# Si 2p under Ge: what if deposited atoms can step down?

Let $I_0$ be the Si 2p signal of clean silicon and $I$ the signal after Ge deposition. The coverage $\theta$ is the number of deposited atoms per substrate column, that is, the number of layers if spread evenly. Assume that every atom sticks, that Si and Ge do not mix, and that electrons travel straight.

For emission at angle $\alpha$ from the surface normal, one layer of thickness $d$ transmits

$$q=e^{-d/(\lambda\cos\alpha)},$$

where $\lambda$ is the attenuation length. We take normal emission, $\alpha=0$, so an electron leaving under a column of $n$ layers crosses just those $n$ layers. With $P_n$ the area fraction of height $n$,

$$S\equiv\frac{I}{I_0}=\sum_{n\ge0}P_nq^n .$$

## Two reference cases

In ideal layer growth, a fraction $f$ of layer $n+1$ covers $n$ complete layers. Then $S=q^n[1-f(1-q)]$: straight segments joining the values $q^n$.

**Predict:** what is $S$ if atoms land at random and stay on the column they hit?

The heights follow a Poisson distribution, $P_n=e^{-\theta}\theta^n/n!$, and the sum gives

$$S_0=e^{-\theta(1-q)} .$$

The words "stay on the column they hit" are the assumption we now examine. They fix the Poisson distribution.

## Let some atoms descend

Suppose an atom landing at height $n\ge1$ moves, with constant probability $p$, to an exposed area one level lower. Atoms landing on bare silicon stay there. This model requires exposed area at the lower level to receive the descending atoms.

**Predict:** does a descent make the substrate signal larger or smaller than if the atom had stayed?

Raising a column from $n$ to $n+1$ changes its contribution by $-(1-q)q^n$. If the atom descends first, it raises a column from $n-1$ to $n$, and the change is $-(1-q)q^{n-1}$. This loss is larger, so the signal falls faster. Adding both outcomes,

$$\frac{dS}{d\theta}=-(1-q)\Big[P_0+\sum_{n\ge1}P_n\big((1-p)q^n+pq^{n-1}\big)\Big].$$

Since $q^{n-1}-q^n=q^n(1-q)/q$, this becomes

$$\frac{dS}{d\theta}=-(1-q)\Big[S+p\,\frac{1-q}{q}\,(S-P_0)\Big].$$

**Predict:** which values of $S$ and $P_0$ suffice in the term that already carries $p$?

To first order in $p$, the frozen values suffice: $S_0$ and $P_0=e^{-\theta}$. Their ratio is $P_0/S_0=e^{-q\theta}$. Write $S=S_0(1-\varepsilon)$, with $\varepsilon$ of order $p$. Then

$$\frac{d\varepsilon}{d\theta}=p\,\frac{(1-q)^2}{q}\left(1-e^{-q\theta}\right),\qquad \varepsilon(0)=0,$$

and integration gives the first correction:

$$\boxed{\;\varepsilon=p\,\frac{(1-q)^2}{q}\left[\theta-\frac{1-e^{-q\theta}}{q}\right]\;}$$

**Predict:** does descent change the initial slope of the signal?

For small $\theta$ the bracket tends to $q\theta^2/2$, so $\varepsilon\to p(1-q)^2\theta^2/2$. The initial slope remains $-(1-q)$, because an atom must first land on Ge before it can descend.

## Size for Si 2p under Ge

Use a model overlayer with assumed layer thickness $d=$ 0.14 nm, assumed attenuation length $\lambda=$ 0.5 nm and assumed descent probability $p=$ 0.1. These give $q=$ 0.756. At the chosen coverage $\theta=$ 3:

| Growth rule | $I/I_0$ |
|---|---|
| Ideal layer growth, $q^\theta$ | 0.4317 |
| Frozen random stacking, $S_0$ | 0.4806 |
| With descent, first order in $p$ | 0.4738 |
| With descent, numerical solution of the rate equations | 0.4735 |

The first correction lowers the frozen signal by 1.43 %. That is 14.1 % of the gap between frozen stacking and ideal layer growth. In the numerical solution, a bare fraction of 0.0262 remains.

All three curves start flat, because an atom must first land on Ge before it can descend. They show the reduction of the signal relative to frozen stacking, $1-S/S_0$, against coverage at fixed $p=$ 0.1, $d=$ 0.14 nm and $\lambda=$ 0.5 nm. The first-order result stays close to the numerical solution, while the small-$\theta$ limit $p(1-q)^2\theta^2/2$ rises well above both as the coverage grows.

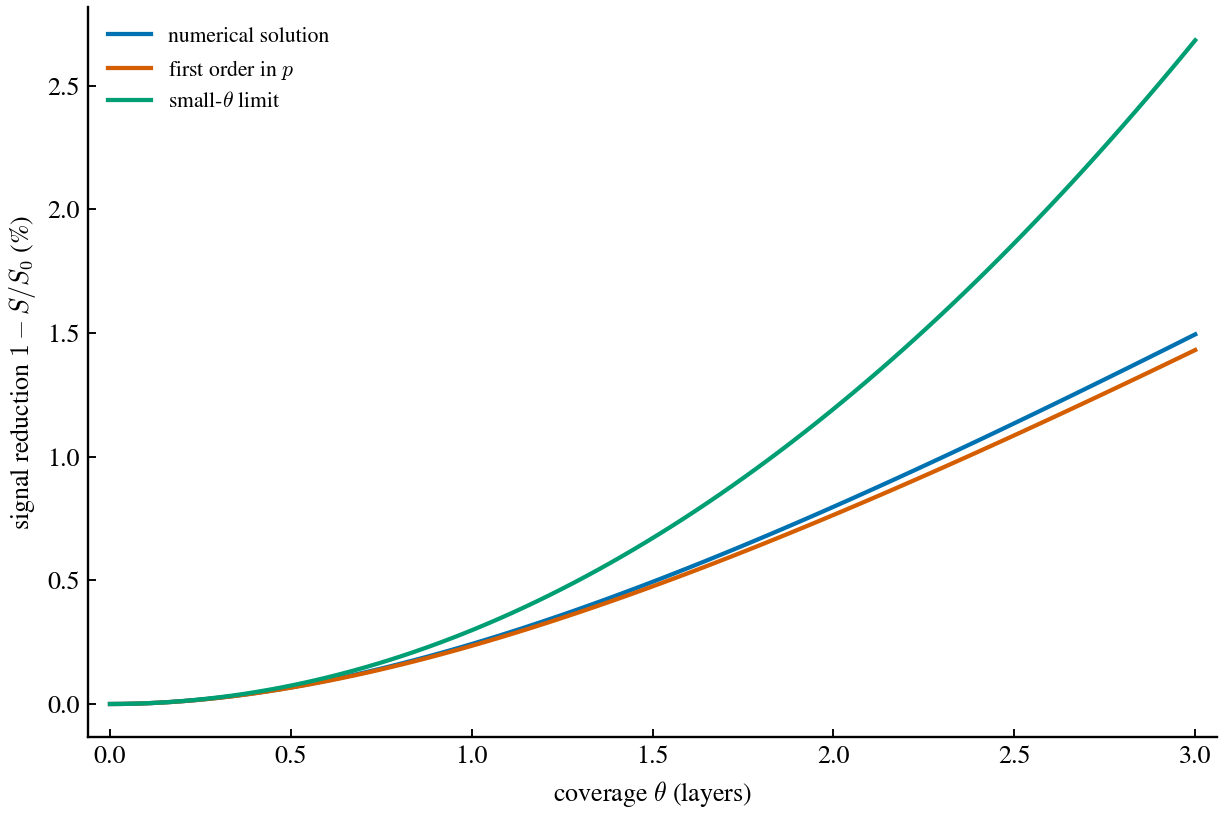

**Predict:** if you ignored descent and inverted $S_0$ to find the coverage, would you read too much or too little Ge?

Too much: the signal is lower than the frozen formula predicts. To first order the error is $\varepsilon/(1-q)$, here 0.0586 layers.

## Does the islanding ambiguity survive?

Compare a surface with the same coverage $\theta$, but with a fraction $g$ of its area rearranged: half of that fraction is bare and half carries $2\theta$ layers. The rest carries $\theta$ layers. Its signal is

$$S_g=(1-g)q^\theta+\frac g2\left(1+q^{2\theta}\right)
=q^\theta+\frac g2\left(1-q^\theta\right)^2 .$$

Setting $S_g=S_0$ gives $g=$ 0.303. Setting it equal to the first-order signal with descent gives $g=$ 0.260. Descent reduces the apparent islanding but does not remove it here. Both signals can therefore be matched by an islanded surface, although neither growth rule contains thermodynamic dewetting.